# The universal density functional is QMA-hard: six solved problems

## Model and conventions

Density functional theory replaces the search for a many-electron ground state by the minimisation of a function of the density. We show that an efficient routine for this function, accurate to an inverse power of the system size, would solve every problem in the complexity class QMA.

Take $N$ sites with one orbital each, occupied by $N$ electrons (half filling) and joined by $L$ bonds $\langle ij\rangle$. The lattice is bipartite: the sites carry signs $s_i=\pm1$ that are opposite at the two ends of each bond. Open chains and square lattices have this property. The Hubbard Hamiltonian is $H=T+UD+V$, with

$$T=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right),\qquad D=\sum_i \hat n_{i\uparrow}\hat n_{i\downarrow},$$

$$V=\sum_i\left(v_i\hat n_i+\mathbf b_i\cdot\mathbf S_i\right).$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, $t>0$ is the hopping energy, $U>0$ is the on-site repulsion, and $D$ counts doubly occupied sites. The operators $\hat n_i$ and $\mathbf S_i$ are the electron number and the spin of a site, the latter in units of $\hbar$. The one-body potential $V$ consists of site energies $v_i$ and Zeeman fields $\mathbf b_i$, which have the unit of energy and act on the spin alone. We abbreviate

$$r=\frac tU,\qquad J=\frac{4t^2}{U}=4r^2U.$$

The norm $\|\cdot\|$ of an operator is its largest singular value, and $\mathrm{poly}(N)$ stands for a quantity bounded by a fixed polynomial in $N$.

A yes/no problem is in **QMA** if a quantum computer can check a proposed solution in polynomial time. For a yes instance some quantum state is accepted with probability at least 2/3, and for a no instance every state is accepted with probability at most 1/3. A problem in QMA is **QMA-complete** if every other one can be translated into it in polynomial time. An **oracle** is a black-box subroutine whose calls count as one step each. We call a task **QMA-hard** if a randomised classical algorithm with an oracle for that task solves a QMA-complete problem in polynomial time, with success probability at least 2/3. Such an algorithm is a randomised Turing reduction.

## Problem 1. The functional and its minimum

The density $\rho$ is the list of occupations $n_i=\langle\hat n_i\rangle$ and spin moments $\mathbf m_i=\langle\mathbf S_i\rangle$. Define the Lieb functional by a search over all $N$-electron density matrices $\Gamma$ with that density:

$$F(\rho)=\min_{\Gamma\to\rho}\operatorname{Tr}\,\Gamma\,(T+UD).$$

It is called universal because it contains neither $v_i$ nor $\mathbf b_i$. Show that $F$ is convex. Then show that for $v_i=0$ the ground-state energy follows from the values of $F$ at $n_i=1$, and find the allowed moments.

**Solution.** The density matrices with a given density form a compact set, so the minimum exists. Let $\Gamma_1$ and $\Gamma_2$ be minimisers for $\rho_1$ and $\rho_2$, and let $0\le\lambda\le1$. The mixture $\lambda\Gamma_1+(1-\lambda)\Gamma_2$ is a candidate for the mixed density. Hence

$$F\big(\lambda\rho_1+(1-\lambda)\rho_2\big)\le\lambda F(\rho_1)+(1-\lambda)F(\rho_2),$$

which is convexity.

For $v_i=0$ apply the particle-hole transformation

$$c_{i\uparrow}\to s_i\,c^\dagger_{i\downarrow},\qquad c_{i\downarrow}\to-s_i\,c^\dagger_{i\uparrow}.$$

It sends $\hat n_i$ to $2-\hat n_i$ and leaves $\mathbf S_i$ unchanged. It preserves $T$ because $s_is_j=-1$ on each bond, and it preserves $D$ at half filling. It therefore maps a ground state to a ground state. The equal mixture of the two is a ground-state ensemble with $n_i=1$ on every site.

Write $m=(\mathbf m_1,\dots,\mathbf m_N)$, and let $f(m)$ be the value of $F$ at these moments and $n_i=1$. A spin component has eigenvalues $0$ and $\pm\tfrac12$, so $m$ lies in the convex set

$$K=\{m:\ |\mathbf m_i|\le\tfrac12\ \text{for all } i\}.$$

Every point of $K$ occurs. To reach it, put one electron on each site, with the spin density matrix $\tfrac12+\mathbf m_i\cdot\boldsymbol\sigma$, where $\boldsymbol\sigma$ holds the Pauli matrices. This product state has $\langle T\rangle=\langle D\rangle=0$, which also proves $f\le0$.

The field energy $b\cdot m=\sum_i\mathbf b_i\cdot\mathbf m_i$ is fixed by the moments. By the variational principle $f(m)+b\cdot m$ is at least the ground-state energy $E(b)$, and the ensemble constructed above attains that energy. Thus

$$E(b)=\min_{m\in K}\big[f(m)+b\cdot m\big].\tag{1}$$

The ground-state problem has become a convex minimisation in $3N$ variables.

## Problem 2. Two sites: the exchange gadget

A gadget is a Hamiltonian whose low-energy states imitate another Hamiltonian. Show that two Hubbard sites at small $r$ imitate two coupled spins. Find the functional of this spin pair for opposite moments along $z$, and recover its energy in opposite fields by minimisation.

**Solution.** Start at zero field. Hopping annihilates the state with two up spins by the Pauli principle. Since $T$ commutes with spin rotations, it annihilates all three triplet states, and their energy is zero.

The singlet with one electron per site couples to the symmetric combination of the two doubly occupied states. Four hops contribute $-t/2$ each, so in this pair of states

$$H=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}.$$

The lower eigenvalue is

$$E=\frac{U-\sqrt{U^2+16t^2}}{2}=-J\left[1-4r^2+O(r^4)\right].$$

The projector onto the singlet is $\Pi_{12}=\tfrac14-\mathbf S_1\cdot\mathbf S_2$. On the singly occupied states $T^2$ acts as $4t^2\,\Pi_{12}$, and the leading term of the low-energy Hamiltonian is

$$-\frac{4t^2}{U}\,\Pi_{12}=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right).\tag{2}$$

This is antiferromagnetic Heisenberg exchange.

Now take $\mathbf m_1=-\mathbf m_2=\mu\hat{\mathbf z}$ in the spin model. The operator $S_1^z-S_2^z$ interchanges the singlet and the triplet state with zero $z$ component, and it annihilates the other two triplet states. So $\mu$ is the real part of the element of $\Gamma$ between the first two states.

If the singlet has weight $w$, positivity of $\Gamma$ requires $\mu^2\le w(1-w)$, with equality for a real superposition of the two states. The energy is $-Jw$, and the largest allowed $w$ gives the functional

$$f_{\rm s}(\mu)=-\frac J2\left(1+\sqrt{1-4\mu^2}\right).$$

Fields $\mathbf b_1=-\mathbf b_2=B\hat{\mathbf z}$ add the energy $2B\mu$. The sum is smallest at $\mu=-B/\sqrt{J^2+4B^2}$, where it equals $-J/2-\sqrt{J^2/4+B^2}$. This is the lower eigenvalue of the spin Hamiltonian in the two states,

$$\begin{pmatrix}-J&B\\B&0\end{pmatrix}.$$

## Problem 3. The gadget on a whole lattice

Set $v_i=0$ and $\mathbf b_i=J\mathbf h_i$. Let $e$ be the lowest eigenvalue of the dimensionless spin Hamiltonian

$$H_{\rm s}=\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)+\sum_i\mathbf h_i\cdot\mathbf S_i,$$

and put $\beta=\tfrac12\sum_i|\mathbf h_i|$. Under the conditions $16Lr\le1$ and $2\beta r\le L$, prove that the Hubbard ground-state energy obeys

$$\left|\frac EJ-e\right|\le\delta,\qquad\delta=\left(136L^4+8L^2\beta\right)r^2.\tag{3}$$

**Solution.** Let $P$ project onto the states without double occupancy, and let $Q=1-P$. At half filling the states in $P$ have one electron on each site. One hop from such a state creates one doubly occupied site, so $PTP=0$ and $DTP=TP$. The Zeeman term $V$ commutes with $D$ and with $P$.

*Step 1: norms.* The operator $T$ is a sum of $2L$ terms of norm $t$. Therefore

$$\|T\|\le\tau=2tL,\qquad\|V\|\le\zeta=J\beta.$$

The two conditions read $U\ge8\tau$ and $\zeta\le\tau$. Since $UD\ge0$, we have $E\ge-\tau-\zeta$, and a trial state in $P$ gives $E\le\zeta$. Hence $|E|\le2\tau$.

On the range of $Q$ define $A=UD$ and $X=Q(T+V-E)Q$. There $A\ge U$ and $\|X\|\le4\tau\le U/2$. The inverse $G=(A+X)^{-1}$ thus exists, is positive, and satisfies $\|G\|\le2/U$.

*Step 2: eliminate the doubly occupied states.* Split a state as $\psi=\phi+\chi$, with $\phi$ in $P$ and $\chi$ in $Q$. Completing the square gives

$$\langle\psi|H-E|\psi\rangle=\langle\phi|M-E|\phi\rangle+\langle\chi+GT\phi|G^{-1}|\chi+GT\phi\rangle,$$

where $M=PVP-PTGTP$. The left side is non-negative and vanishes in the ground state. The last term is non-negative and vanishes for $\chi=-GT\phi$. It follows that $E$ is the lowest eigenvalue of $M$, which sharpens the energy bound to $|E|\le\zeta+2\tau^2/U$.

*Step 3: expand.* Insert the identity

$$G=A^{-1}-A^{-1}XA^{-1}+A^{-1}XGXA^{-1}$$

and use $A^{-1}TP=TP/U$. The result is

$$M=PVP-\frac{PT^2P}{U}+\frac{PTXTP}{U^2}-\frac{PTXGXTP}{U^2}.$$

In $PT^2P$ the second hop has to refill the site that the first one emptied. Each bond therefore contributes separately, as in (2), and the first two terms of $M$ add up to $JH_{\rm s}$.

*Step 4: bound the rest.* Each hop changes the number of electrons on the sites with $s_i=+1$ by one. Three hops cannot restore that number, so $PT^3P=0$. The third term of $M$ then reduces to $PT(V-E)TP/U^2$, with norm at most $\tau^2(2\zeta+2\tau^2/U)/U^2$. The fourth term has norm at most $\tau^2(4\tau)^2(2/U)/U^2=32\tau^4/U^3$.

By Weyl's inequality, a Hermitian perturbation shifts an eigenvalue of a Hermitian matrix by no more than its norm. Hence

$$|E-Je|\le\frac{34\tau^4}{U^3}+\frac{2\tau^2\zeta}{U^2}.$$

Substituting $\tau^2/U=L^2J$, $\tau/U=2Lr$ and $\zeta/U=4\beta r^2$ gives (3).

## Problem 4. Minimisation with an imperfect oracle

Keep the conditions of Problem 3, with $\delta\le1$. An oracle returns $f(m)/J$ at any $m\in K$ with an error of at most $\eta$. The errors may be systematic, and $f$ need not be differentiable. Define

$$g(m)=\frac{f(m)}{J}+h\cdot m,$$

whose minimum is $E/J$ by (1). For $0<\varepsilon\le1$, construct a random point $q\in K$ whose mean excess $\mathbb E\,g(q)-\min g$ is at most $\varepsilon$. Both $1/\eta$ and the number of calls must be polynomial in $N$, $L$, $\beta$ and $1/\varepsilon$.

**Solution.** From $f\le0$ we get $g\le\beta$. Each bond term of $H_{\rm s}$ is at least $-1$, so (3) gives $g\ge-L-\beta-1$. The values of $g$ thus lie in an interval of width

$$W=L+2\beta+1.$$

*Step 1: smooth the function.* Choose $0<\kappa<1$ and draw each of the $3N$ components of a vector $u$ uniformly from $[-\kappa/4,\kappa/4]$. Define

$$\bar g(m)=\mathbb E\,g\big((1-\kappa)m+u\big).$$

Since $|\mathbf u_i|\le\sqrt3\,\kappa/4<\kappa/2$, the point $u/\kappa$ lies in $K$. The argument of $g$ is then a mixture of $m$ and $u/\kappa$ with weights $1-\kappa$ and $\kappa$. The function $\bar g$ is convex, and the convexity of $g$ gives

$$\min g\le\min\bar g\le\min g+\kappa W.$$

*Step 2: estimate the gradient.* The derivative of an average over an interval is the difference of the end values divided by the length. For component $j$ this means

$$\partial_j\bar g=(1-\kappa)\,\frac2\kappa\,\mathbb E\left[g(q^+)-g(q^-)\right],$$

where $q^\pm$ is the point $(1-\kappa)m+u$ with $u_j$ set to $\pm\kappa/4$.

One draw of $u$ and $6N$ oracle calls give an estimate $\gamma$ of the whole gradient. Each component has a bias of at most $4\eta/\kappa$. For $2\eta\le W$ each component has a size of at most $4W/\kappa$, so the length of $\gamma$ is at most $\Lambda=4\sqrt{3N}\,W/\kappa$.

*Step 3: descend.* Start at $m=0$. Replace $m^{(k)}$ by $m^{(k)}-\alpha\gamma$, with a step size $\alpha$, and shorten to $\tfrac12$ each moment that has become longer than that. This projection onto $K$ does not increase the distance to a minimiser $m^*$ of $\bar g$. Therefore

$$|m^{(k+1)}-m^*|^2\le|m^{(k)}-m^*|^2-2\alpha\,\gamma\cdot(m^{(k)}-m^*)+\alpha^2\Lambda^2.$$

Convexity gives $\nabla\bar g(m)\cdot(m-m^*)\ge\bar g(m)-\bar g(m^*)$. The diameter of $K$ is $\sqrt N$, so the bias changes the mean of the scalar product by at most $4\sqrt3\,N\eta/\kappa$. Take means and add the inequalities for $k_0$ steps. The intermediate squared distances cancel, leaving

$$\frac1{k_0}\sum_k\mathbb E\,\bar g(m^{(k)})-\min\bar g\le\frac{N}{2\alpha k_0}+\frac{\alpha\Lambda^2}{2}+\frac{4\sqrt3\,N\eta}{\kappa}.$$

With $\alpha=\sqrt{N/k_0}/\Lambda$, the first two terms add up to $\Lambda\sqrt{N/k_0}$.

*Step 4: choose the parameters.* Pick one of the $k_0$ iterates uniformly at random, draw a fresh $u$, and output $q=(1-\kappa)m^{(k)}+u$. Steps 1 and 3 give

$$\mathbb E\,g(q)-\min g\le\kappa W+\frac{4\sqrt3\,N}{\kappa}\left(\eta+\frac{W}{\sqrt{k_0}}\right).$$

Now set

$$\kappa=\frac{\varepsilon}{3W},\qquad\eta=\frac{\varepsilon^2}{64NW},\qquad k_0=\left\lceil\frac{W^2}{\eta^2}\right\rceil.\tag{4}$$

The right side is then at most $(1/3+3\sqrt3/8)\,\varepsilon$, which is less than $\varepsilon$. The descent takes $6Nk_0$ calls, a polynomial number.

Every queried point lies at least $(2-\sqrt3)\kappa/4$ inside the boundary of $K$. There the slope of the convex function $g$ is at most $W$ divided by this distance, so coordinates with polynomially many bits suffice.

## Problem 5. The hardness theorem

Take as a premise the following theorem of Schuch and Verstraete (2009). Consider $H_{\rm s}$ on square lattices, with site-dependent fields of arbitrary direction and $|\mathbf h_i|\le\mathrm{poly}(N)$. A threshold $a$ and a margin $\Delta\le1$ with $1/\Delta\le\mathrm{poly}(N)$ are given, together with the promise that either $e\le a$ or $e\ge a+\Delta$. Deciding which case holds is QMA-complete.

Deduce that evaluating $F$ to inverse-polynomial accuracy is QMA-hard.

**Solution.** Given an instance of the spin problem, build the Hubbard model on the same lattice. Choose $1/r$ as the smallest integer for which

$$16Lr\le1,\qquad2\beta r\le L,\qquad r^2\le\frac{\Delta}{8\,(136L^4+8L^2\beta)}.\tag{5}$$

Because $L<2N$ and $\beta\le\mathrm{poly}(N)$, the ratio $U/t=1/r$ is polynomial in $N$. By (3), $\delta\le\Delta/8$.

The fields of the instance enter through the one-body potential $\mathbf b_i=J\mathbf h_i$, and hence through the known linear term of $g$. The oracle receives the lattice, the ratio $t/U$ and a density.

Run the descent of Problem 4 with $\varepsilon=\Delta/16$. The excess $g(q)-\min g$ is non-negative and has a mean of at most $\varepsilon$. By Markov's inequality it is below $4\varepsilon$ with probability at least 3/4. One more oracle call gives an estimate $\hat e$ of $g(q)$. Since $\eta\le\varepsilon$, the errors of the oracle, the descent and the gadget add up, with that probability, to

$$|\hat e-e|\le\eta+4\varepsilon+\delta\le\frac{\Delta}{16}+\frac\Delta4+\frac\Delta8<\frac\Delta2.$$

Answering "$e\le a$" when $\hat e<a+\Delta/2$, and "$e\ge a+\Delta$" otherwise, thus decides the instance. The absolute accuracy asked of $F$ is

$$\eta J=4r^2\eta\,U,\tag{6}$$

and both $1/r$ and $1/\eta$ are polynomial in $N$.

**Result.** For the half-filled Hubbard model on square lattices, with the lattice, $t/U$ and the charge and spin density as input, evaluating $F$ to an absolute error $U/\mathrm{poly}(N)$ is QMA-hard under randomised Turing reductions.

Suppose a classical algorithm evaluated $F$ for every input in a time polynomial in $N$, in $U/t$ and in the ratio of $U$ to the allowed error. It could replace the oracle, and every problem in QMA would be solvable in randomised classical polynomial time. A quantum algorithm with this performance would make QMA solvable in quantum polynomial time. The theorem is a statement about the worst case over all inputs.

## Problem 6. A stretched hydrogen chain

Model an open chain of $N$ hydrogen atoms at spacing $R$ by one orthonormal orbital per atom, an on-site repulsion $U$ and the nearest-neighbour hopping

$$t(R)=t_0\,\exp\!\left(-\frac{R-R_0}{\ell}\right).$$

The assumed parameters are $U$ = 10 eV, $t_0$ = 1 eV, $R_0$ = 2 Å and $\ell$ = 0.5 Å. All numbers below belong to this model. When a field is applied, it alternates along the chain as $\mathbf h_i=(-1)^ih_0\hat{\mathbf z}$, with $h_0$ = 1.

(a) Find the range of $f$, and its limit for four atoms at large spacing.

(b) Check the gadget for four atoms at $R$ = 3.5, 4.0 and 4.5 Å.

(c) Find a spacing and an accuracy of $F$ that suffice for the margin $\Delta$ = 0.1, and their dependence on $N$.

(d) State what follows about the hardness of the chain's functional.

**Solution.** (a) Equation (1) at zero field gives $f\ge E(0)$. Mixing the ground-state ensemble of Problem 1 with its time reverse cancels all moments, so $f(0)=E(0)$. If all moments have length $\tfrac12$, every site is singly occupied and $f=0$. Both ends of the range

$$E(0)\le f(m)\le0$$

are therefore attained. Under the conditions of Problem 3 its width is at most $(L+\delta)J$.

For four atoms at zero field, $H_{\rm s}=-(\Pi_{12}+\Pi_{23}+\Pi_{34})$, and the Lieb–Mattis theorem for a bipartite antiferromagnet with equal sublattices makes the ground state a singlet. The singlets are spanned by $|1\rangle$, which pairs the sites (12)(34), and $|2\rangle$, which pairs (23)(14). With a suitable relative sign,

$$\Pi_{23}|1\rangle=\tfrac12|2\rangle,\qquad\Pi_{12}|2\rangle=\Pi_{34}|2\rangle=\tfrac12|1\rangle.$$

A projector on a pair that is already a singlet leaves the state unchanged. Hence $-H_{\rm s}|1\rangle=2|1\rangle+\tfrac12|2\rangle$ and $-H_{\rm s}|2\rangle=|1\rangle+|2\rangle$. The eigenvalues solve $e^2+3e+\tfrac32=0$, and (3) gives

$$\lim_{R\to\infty}\frac{f(0)}{J}=-\frac{3+\sqrt3}{2},$$

which is -2.366025.

(b) Four atoms have $L=3$, and $\beta=2h_0$ in the alternating field. Both Hamiltonians conserve the total $S^z$, and their lowest eigenvalues lie in the block with $S^z=0$. This block has 36 occupation-number states for the Hubbard model and 6 states for the spin model. Diagonalising the spin block in the field gives $e$ = -3.76551. Diagonalising the Hubbard block without and with the field gives the table.

| $R$ (Å) | $t/U$ | $J$ (meV) | $f(0)/J$ | $\lvert E/J-e\rvert$ in the field | Bound $\delta$ in the field |
|---|---|---|---|---|---|
| 3.5 | 0.00498 | 0.992 | -2.365794 | 3.26 × 10⁻⁴ | 0.277 |
| 4.0 | 0.00183 | 0.134 | -2.365994 | 4.42 × 10⁻⁵ | 0.0374 |
| 4.5 | 6.74 × 10⁻⁴ | 0.0182 | -2.366021 | 5.98 × 10⁻⁶ | 0.00507 |

The conditions of Problem 3 hold at all three spacings, and each deviation lies below its bound. The deviations equal 13.2 $r^2$ to within one percent, so they fall with the same power of $r$ as the bound.

The plot below shows the deviation $|E/J-e|$ and its bound $\delta$ against the spacing $R$, for four atoms in the alternating field with $h_0$ = 1. Both fall as $r^2\propto e^{-2R/\ell}$, and the bound lies above the deviation by a factor of about 850. For the margin $\Delta$ = 0.1, the bound reaches the value $\Delta/8$ required by (5) at $R$ = 4.27 Å, where the actual error of the gadget is already far smaller.

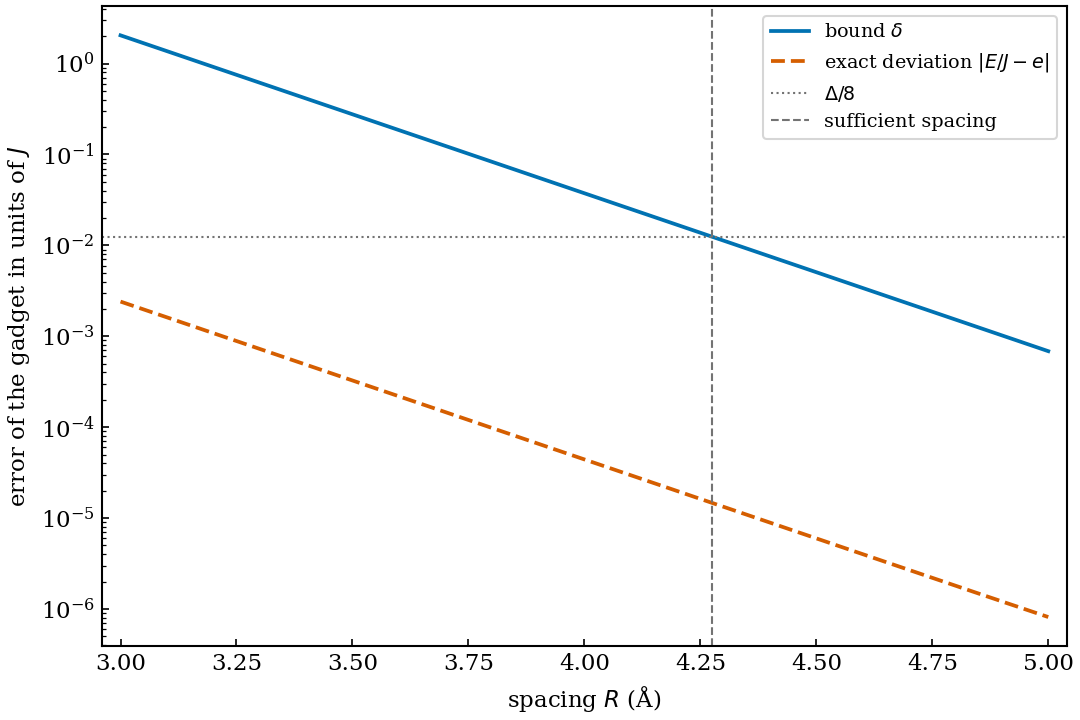

(c) For $N$ atoms, $L=N-1$, $\beta=Nh_0/2$ and $W=N(1+h_0)$. Take the largest $r$ allowed by the last inequality of (5). The hopping law turns it into the spacing

$$R=R_0+\ell\,\ln\frac{t_0}{rU}.$$

Equations (4) and (6), with $\varepsilon=\Delta/16$, then give a sufficient accuracy $\eta J$. The first two inequalities of (5) hold in both rows of the following table.

| $N$ | $t/U$ | $R$ (Å) | $J$ (meV) | Sufficient accuracy $\eta J$ (eV) |
|---|---|---|---|---|
| 4 | 0.00106 | 4.27 | 0.0448 | 8.55 × 10⁻¹³ |
| 100 | 9.78 × 10⁻⁷ | 7.77 | 3.83 × 10⁻⁸ | 1.17 × 10⁻²¹ |

For large $N$ at fixed $h_0$ and $\Delta$, we have $r\propto N^{-2}$, $J\propto N^{-4}$ and $\eta\propto N^{-2}$. The spacing grows as $2\ell\ln N$ plus a constant, and the sufficient accuracy falls as $N^{-6}$. A logarithmic stretch thus turns the chain into a spin model of the required precision while the accuracy asked of $F$ stays inverse-polynomial.

If instead $R$ grows in proportion to $N$, the width $(L+\delta)J$ found in (a) shrinks exponentially. The estimate $f=0$ then meets any fixed inverse-polynomial tolerance at large $N$, and an oracle with that tolerance need carry no information about the spins.

(d) The chain is bipartite, so Problems 1 to 4 apply to it. An efficient routine for its functional would give the ground-state energy of the Heisenberg chain, in arbitrary polynomially bounded local fields, to inverse-polynomial accuracy in randomised polynomial time.

The premise of Problem 5 concerns square lattices, so this argument does not establish QMA-hardness for a single chain. Place such chains side by side at the same spacing $R$, with the same nearest-neighbour hopping between them, and the atoms form a square lattice. Since $L<2N$, the conditions (5) are again met at a spacing that grows logarithmically with $N$. For this array of stretched hydrogen chains, evaluating the model's universal functional to inverse-polynomial accuracy is QMA-hard.